\appendix
\section{Limits and scaling of the capacitor area of a charge pump}

\subsection{Model and charge balance}

A Dickson pump is a chain of $N\ge 1$ nodes, joined by $N+1$ switches, between a supply $V_{DD}$ and an output at $V_{\rm out}>V_{DD}$. Each node is coupled through a pumping capacitor $C$ to a clock. The clock is an ideal voltage source that alternates between $0$ and $V_{DD}$ at frequency $f$, with two phases of duration $1/(2f)$, and neighbouring nodes are clocked in antiphase. While the clock of a node is low, the switch to its predecessor is closed and the switch to its successor is open; while it is high, the reverse holds. A reservoir, not counted in the area, keeps $V_{\rm out}$ constant while the load draws the mean current $I_{\rm out}$. The pumping capacitors are linear and share one capacitance per area $c_A$, so their area is $C_{\rm tot}/c_A$ with $C_{\rm tot}=NC$.

In the periodic steady state every switch passes the charge $q=I_{\rm out}/f$ per period. Take first ideal switches, which equalise the voltages that they join, and no stray capacitance. Let $V_k$ be the voltage of node $k$ at the end of its high phase, with $V_0=V_{DD}$ and $V_N=V_{\rm out}$. Capacitor $k$ holds $CV_{k-1}$ at the end of the low phase and $C(V_k-V_{DD})$ at the end of the high phase. These charges differ by $q$, so
\begin{equation}
V_k-V_{k-1}=V_{DD}-\frac{q}{C},
\qquad
V_{\rm out}=(N+1)V_{DD}-\frac{N I_{\rm out}}{fC}.
\label{eq:balance}
\end{equation}
With unequal capacitors $C_k$, the factor $N/C$ becomes $\sum_k 1/C_k$, which the specification fixes at given $N$. The Cauchy--Schwarz inequality gives $(\sum_k C_k)(\sum_k 1/C_k)\ge N^2$, with equality for equal $C_k$. Equal capacitors therefore give the least total for ideal switches, and they are a premise of all that follows.

\subsection{Dimensional analysis and the optimum}

Two extensions are treated separately below: a stray capacitance $\alpha C$ from each node to ground, and a resistance $R$ of each closed switch. The six quantities $C_{\rm tot}$, $V_{DD}$, $V_{\rm out}$, $I_{\rm out}$, $f$ and $R$ involve three independent dimensions, namely voltage, current and time. By the Buckingham theorem they form three groups, chosen as
\begin{equation}
g=\frac{C_{\rm tot}}{C_0},\qquad
m=\frac{V_{\rm out}}{V_{DD}}-1,\qquad
\rho=\frac{2RI_{\rm out}}{V_{DD}},
\qquad\text{with}\quad
C_0=\frac{I_{\rm out}}{fV_{DD}}.
\label{eq:groups}
\end{equation}
The design relation has the form $g=g(N,m,\alpha,\rho)$. The frequency appears in none of the arguments, so at fixed $R$ and $\alpha$ the required capacitance scales as $1/f$ and the best stage number is independent of $f$. For $R=0$ the capacitance is also proportional to $I_{\rm out}$, and neither current nor frequency has a crossover.

For $\alpha=\rho=0$, Eq.~\eqref{eq:balance} reads $N(1-C_0/C)=m$. A positive $C$ requires $N>m$, and then
\begin{equation}
g=\frac{N^2}{N-m}=4m+\frac{(N-2m)^2}{N-m}.
\label{eq:g}
\end{equation}
The last term is non-negative and vanishes at $N=2m$. With $N$ treated as a continuous variable, the optimum is
\begin{equation}
N_*=2\left(\frac{V_{\rm out}}{V_{DD}}-1\right),
\qquad
C_{\min}=4\left(\frac{V_{\rm out}}{V_{DD}}-1\right)\frac{I_{\rm out}}{fV_{DD}}.
\label{eq:opt}
\end{equation}
At this point each capacitor equals $2C_0$ and each stage gains $V_{DD}/2$, whatever the voltage ratio.

\subsection{Few stages and many stages}

Let $s=(N-m)/m$ measure the surplus of stages over the threshold $N=m$. Equation~\eqref{eq:g} becomes
\begin{equation}
g=m\left(\frac1s+2+s\right)=
\begin{cases}
\dfrac{m^2}{N-m}\,\bigl[1+2s+O(s^2)\bigr], & s\ll1,\\[2ex]
N+m+\dfrac{m^2}{N}+O\!\left(\dfrac{m^3}{N^2}\right), & s\gg1.
\end{cases}
\label{eq:s}
\end{equation}
For small $s$ the voltage available to drive the load, $(N-m)V_{DD}$, tends to zero and the capacitors diverge. For large $s$ each capacitor approaches $C_0$, the value at which a stage gains no voltage, and the total grows with the number of stages. The terms $1/s$ and $s$ cross at $s=1$, so the crossover between the two regimes is the optimum itself.

The condition $g\le 4m(1+\delta)$, for a fractional allowance $\delta$ in area, is a quadratic inequality in $N$. It holds between
\begin{equation}
N_\pm=2m\left[1+\delta\pm\sqrt{\delta(1+\delta)}\right].
\label{eq:band}
\end{equation}
For small $\delta$ the relative half-width of this band is $\sqrt\delta$, and its centre lies above $N_*$ by the fraction $\delta$.

The supply delivers $q$ per period through the first switch, and each clock delivers $q$ while it is high. The input power is thus $(N+1)V_{DD}I_{\rm out}$, and the efficiency is
\begin{equation}
\eta=\frac{m+1}{N+1},
\qquad
\eta(N_*)=\frac12+\frac{1}{2(2m+1)}.
\label{eq:eta}
\end{equation}
Lowering $N$ from $N_*$ gains efficiency at first order in the change and costs area at second order.

\subsection{Integer stage number and the voltage ratio}

For integer $N>m$, Eq.~\eqref{eq:g} gives
\begin{equation}
g(N+1)-g(N)=\frac{N(N+1)-(2N+1)m}{(N-m)(N+1-m)}.
\end{equation}
The designs with $N$ and $N+1$ stages therefore have equal area at
\begin{equation}
m_N=\frac{N(N+1)}{2N+1}=\frac23,\ \frac65,\ \frac{12}{7},\ \frac{20}{9},\ \dots
\label{eq:mN}
\end{equation}
Since $g$ is convex in $N$, the stage number $N$ is best for $m_{N-1}\le m\le m_N$, with $m_0=0$. Solving $m_N\ge m$ for the smallest integer gives
\begin{equation}
N_{\rm opt}=\left\lceil m-\tfrac12+\sqrt{m^2+\tfrac14}\,\right\rceil .
\label{eq:Nopt}
\end{equation}
The step from $N$ to $N+1$ occurs at $2m_N=N+\tfrac12-1/(4N+2)$, below the half-integer at which rounding $N_*$ would place it.

At fixed $N$ the ratio $C_{\rm tot}/C_{\min}=N^2/[4m(N-m)]$ is convex in $m$, so on each interval it is largest at an end. At $m=m_N$ one has $g=2N+1$ and
\begin{equation}
\frac{C_{\rm tot}}{C_{\min}}=1+\frac{1}{4N(N+1)}.
\label{eq:penalty}
\end{equation}
The integer constraint thus adds at most $1/8$ to Eq.~\eqref{eq:opt} for $m\ge 2/3$.

\emph{Small voltage ratio.} For $0<m\le 2/3$ a single stage is best, and
\begin{equation}
C_{\rm tot}=\frac{C_0}{1-m}=C_0\left[1+m+O(m^2)\right].
\end{equation}
The capacitance tends to the floor $C_0$ as $m\to0$, because the charge $q$ must still be moved with a swing of at most $V_{DD}$. The continuous result $4mC_0$ touches this curve at $m=1/2$. Below that point it calls for $N_*<1$ and cannot be reached.

\emph{Large voltage ratio.} For $m\gg1$ the peaks of the excess in Eq.~\eqref{eq:penalty} fall as $1/(16m^2)$, and the integer optimum approaches
\begin{equation}
C_{\min}=\frac{4I_{\rm out}V_{\rm out}}{fV_{DD}^2}\left(1-\frac{V_{DD}}{V_{\rm out}}\right).
\end{equation}
The local scaling exponents are
\begin{equation}
\frac{\partial\ln C_{\min}}{\partial\ln V_{\rm out}}=1+\frac1m,
\qquad
\frac{\partial\ln C_{\min}}{\partial\ln V_{DD}}=-2-\frac1m .
\label{eq:exponents}
\end{equation}
In the limit the area is linear in the output voltage and varies as the inverse square of the supply. One power of $1/V_{DD}$ comes from the number of stages and the other from the size of each capacitor.

\subsection{Stray capacitance}

Let each node have a capacitance $\alpha C$ to ground, with $\alpha$ independent of $C$ and with ideal switches. The total $C_{\rm tot}$ still counts the pumping capacitors alone. The charge on node $k$ is $(1+\alpha)CV_{k-1}$ at the end of the low phase and $(1+\alpha)CV_k-CV_{DD}$ at the end of the high phase. The stage gain in Eq.~\eqref{eq:balance} is therefore divided by $1+\alpha$, and $N(1-C_0/C)=(1+\alpha)m$. Equations~\eqref{eq:g} and \eqref{eq:Nopt} hold with $m$ replaced by $(1+\alpha)m$, and
\begin{equation}
N_*=2(1+\alpha)m,
\qquad
C_{\min}=4(1+\alpha)mC_0 .
\label{eq:stray}
\end{equation}
The best capacitor remains $2C_0$. For $\alpha\ll1$ both quantities have the relative correction $\alpha$. For $\alpha\gg1$ both are proportional to $\alpha$, with relative correction $1/\alpha$, and the crossover lies at $\alpha=1$.

At fixed $N$ the dependence is
\begin{equation}
\frac{C_{\rm tot}(\alpha)}{C_{\rm tot}(0)}
=\left(1-\frac{\alpha m}{N-m}\right)^{-1}
=1+\frac{\alpha m}{N-m}+O(\alpha^2),
\end{equation}
which diverges at $\alpha=N/m-1$. The integer optimum moves from $N$ to $N+1$ before this, at $\alpha=m_N/m-1$.

\subsection{Switch resistance, load current and frequency}

Now set $\alpha=0$ and give each closed switch a resistance $R$ that is independent of voltage, $C$ and $f$. Define $x=1/(2fRC)$, the duration of a phase in units of $RC$. Each of the two end switches joins one capacitor to a fixed voltage and sees the capacitance $C_e=C$. Each of the $N-1$ inner switches joins two capacitors in series and sees $C_e=C/2$. The voltage across a closed switch decays by the factor $e^{-xC/C_e}$ during a phase, so passing the charge $q$ leaves the residual voltage $q/[C_e(e^{xC/C_e}-1)]$. Each of the $N+1$ residuals is subtracted from the output in Eq.~\eqref{eq:balance}. Using
\begin{equation}
N+\frac{2(N-1)}{e^{2x}-1}+\frac{2}{e^{x}-1}=N\coth x+\frac{1}{\sinh x},
\end{equation}
one finds
\begin{equation}
V_{\rm out}=(N+1)V_{DD}-2RI_{\rm out}H(x),
\qquad
H(x)=Nx\coth x+\frac{x}{\sinh x}.
\label{eq:H}
\end{equation}
The equivalent form $H=(N-1)x\coth x+x\coth(x/2)$ shows that $H$ increases monotonically from $N+1$. Its limits are
\begin{equation}
H=
\begin{cases}
Nx\left[1+\dfrac{2}{N}e^{-x}+O(e^{-2x})\right], & x\gg1,\\[2ex]
N+1+\dfrac{2N-1}{6}\,x^2+O(x^4), & x\ll1.
\end{cases}
\label{eq:Hlim}
\end{equation}
For a pump of fixed $C$, the output resistance $2RH$ thus tends to $N/(fC)$ at low frequency and saturates at $2R(N+1)$ at high frequency. The two asymptotes cross at
\begin{equation}
f_c=\frac{N}{2(N+1)RC}.
\label{eq:fc}
\end{equation}

\emph{Fixed stage number.} When $C$ is chosen to meet the specification, Eq.~\eqref{eq:H} becomes
\begin{equation}
\rho H(x)=N-m,
\qquad
g=\frac{N}{\rho x}.
\label{eq:design}
\end{equation}
It has one solution for $\rho<\rho_{\max}=(N-m)/(N+1)$ and none otherwise. For small $\rho$ the solution lies near $x_0=(N-m)/(N\rho)$, and the first line of Eq.~\eqref{eq:Hlim} gives
\begin{equation}
g=\frac{N^2}{N-m}\left[1+\frac2N e^{-x_0}+O(x_0e^{-2x_0})\right].
\end{equation}
The correction vanishes faster than any power of $\rho$. Near the upper limit the second line gives
\begin{equation}
g\simeq N\sqrt{\frac{2N-1}{6(N+1)\,\rho\,(\rho_{\max}-\rho)}} .
\end{equation}
The crossover may be placed where the area exceeds its ideal value by the fraction $\delta$. This happens at $\rho=(N-m)/[N(1+\delta)x]$, with $x$ the root of $H(x)=(1+\delta)Nx$.

\emph{Free stage number.} Equation~\eqref{eq:design} is linear in $N$. In terms of $u=\rho x=C_0/C$ it gives
\begin{equation}
N=\frac{m+u/\sinh(u/\rho)}{1-u\coth(u/\rho)},
\qquad
g=\frac Nu ,
\label{eq:param}
\end{equation}
and the continuous optimum is the minimum of $g$ over the values of $u$ for which the denominator is positive.

For $\rho\ll1$, to first order in the exponential, $g=m/[u(1-u)]+2e^{-u/\rho}/(1-u)$. The first term has its minimum at $u=1/2$, with second derivative $32m$. The second term shifts this minimum by $(1/\rho-2)e^{-1/(2\rho)}/(8m)$. To the same order,
\begin{equation}
N_*\simeq 2m+\left(1+\frac{1}{2\rho}\right)e^{-1/(2\rho)},
\qquad
C_{\min}\simeq4C_0\left[m+e^{-1/(2\rho)}\right].
\label{eq:smallrho}
\end{equation}

For $\epsilon=1-\rho\ll1$, a positive denominator requires $x\coth x<1/\rho$ and hence small $x$. At leading order $g=(m+1)/[x(\epsilon-x^2/3)]$, which is least at $x^2=\epsilon$. The next order follows by inserting this value into Eq.~\eqref{eq:param} with $x\coth x\simeq1+x^2/3-x^4/45$ and $x/\sinh x\simeq1-x^2/6$, since the shift of the minimum affects $g$ at second order. The result is
\begin{equation}
N_*\simeq\frac{3(m+1)}{2\epsilon},
\qquad
C_{\min}=\frac{3(m+1)C_0}{2\epsilon^{3/2}}
\left[1+\left(\frac{7}{15}-\frac{7}{6(m+1)}\right)\epsilon+O(\epsilon^2)\right].
\end{equation}
Because $\rho_{\max}<1$ for every $N$, no stage number, capacitance or frequency supplies a current $I_{\rm out}\ge V_{DD}/(2R)$.

\subsection{Numbers for a read-pass pump}

Consider a read-pass pump for a flash array that delivers $V_{\rm out}=7$~V at $I_{\rm out}=1$~mA from $V_{DD}=2.5$~V, clocked at $f=50$~MHz. Then $q=20$~pC, $C_0=8$~pF and $m=1.80$. For ideal switches and no stray capacitance, Eq.~\eqref{eq:opt} gives $N_*=3.60$ and $C_{\min}=57.6$~pF. The exponents in Eq.~\eqref{eq:exponents} are $1.56$ for the output voltage and $-2.56$ for the supply.

Since $m$ lies between $12/7$ and $20/9$, the integer optimum is four stages, with $C=14.5$~pF and $C_{\rm tot}=58.2$~pF. For an assumed $c_A=4$~nF/mm$^2$, the model's capacitor area is $0.0145$~mm$^2$. At this output voltage four stages remain best for supplies from $2.17$~V to $2.58$~V.

An allowance $\delta=0.1$ in Eq.~\eqref{eq:band} admits $2.77\le N\le5.15$, that is, three, four or five stages. Table~\ref{tab:stages} compares the designs. Three stages need $3.1$\% more area than four and raise the efficiency from $0.56$ to $0.70$.

The stage number $N$ is varied continuously in the figure, which shows $C_{\rm tot}$ from Eq.~\eqref{eq:g} at $m=1.80$ and $C_0=8$~pF, for ideal switches and no stray capacitance, with the integer designs as points. The few-stage and many-stage forms of Eq.~\eqref{eq:s}, each kept to two terms, cross at the optimum $N_*=3.60$. The total rises steeply below $N_*$ and slowly above it, so the designs with three, four and five stages lie under the line $(1+\delta)C_{\min}=63.4$~pF, while two stages need 2.78 times the minimum.

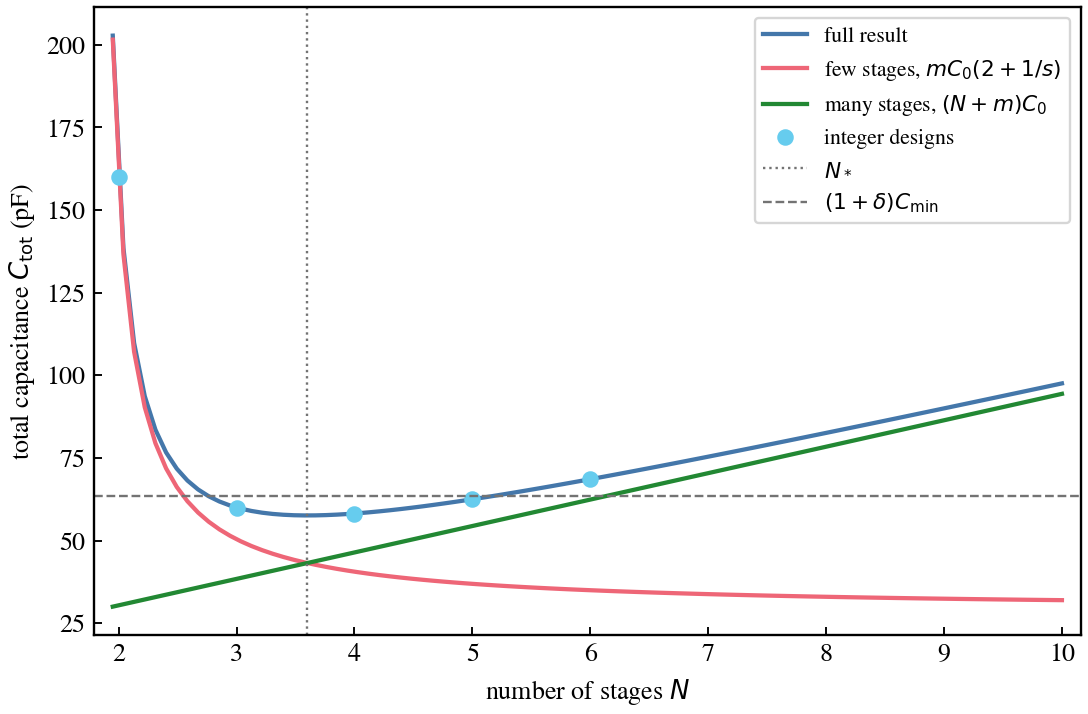

\begin{table}[ht]
\centering
\caption{Designs with ideal switches and no stray capacitance, from Eqs.~\eqref{eq:g} and \eqref{eq:eta}.}
\label{tab:stages}
\begin{tabular}{ccccc}
\hline
$N$ & $C$ (pF) & $C_{\rm tot}$ (pF) & $C_{\rm tot}/C_{\min}$ & $\eta$\\
\hline
2 & 80 & 160 & 2.78 & 0.93\\
3 & 20 & 60 & 1.04 & 0.70\\
4 & 14.5 & 58.2 & 1.01 & 0.56\\
5 & 12.5 & 62.5 & 1.09 & 0.47\\
6 & 11.4 & 68.6 & 1.19 & 0.40\\
\hline
\end{tabular}
\end{table}

With an assumed stray ratio $\alpha=0.1$, Eq.~\eqref{eq:stray} gives $N_*=3.96$. Four stages remain best and need $C_{\rm tot}=63.4$~pF. The optimum moves to five stages at $\alpha=0.235$, and the four-stage capacitance diverges at $\alpha=1.22$.

Table~\ref{tab:res} gives the model's results for four assumed switch resistances. The four-stage area exceeds its ideal value by the fraction $\delta=0.1$ at $R=306~\Omega$. By Eq.~\eqref{eq:design}, four and five stages need equal area at $R=339~\Omega$. The four-stage capacitance diverges at $\rho_{\max}=0.44$, or $R=550~\Omega$, and no stage number meets the specification for $R\ge1.25$~k$\Omega$.

\begin{table}[ht]
\centering
\caption{Effect of assumed switch resistances at $\alpha=0$. The four-stage total solves Eq.~\eqref{eq:design}; $N_*$ and $C_{\min}$ come from numerical minimisation of Eq.~\eqref{eq:param}.}
\label{tab:res}
\begin{tabular}{ccccc}
\hline
$R$ ($\Omega$) & $\rho$ & $C_{\rm tot}$ at $N=4$ (pF) & $N_*$ & $C_{\min}$ (pF)\\
\hline
100 & 0.08 & 58.2 & 3.61 & 57.7\\
200 & 0.16 & 59.3 & 3.81 & 59.2\\
400 & 0.32 & 75.2 & 4.81 & 70.5\\
500 & 0.40 & 121 & 5.60 & 81.4\\
\hline
\end{tabular}
\end{table}

For $R=200~\Omega$, the expansion in Eq.~\eqref{eq:smallrho} gives $C_{\min}\simeq59.0$~pF, against $59.2$~pF from the minimisation. At this resistance the four-stage pump sized for ideal switches has the crossover frequency $f_c=138$~MHz, above the clock frequency. Enlarging its capacitors without bound raises the current that it can deliver at $7$~V towards the limit $\rho_{\max}V_{DD}/(2R)=2.75$~mA.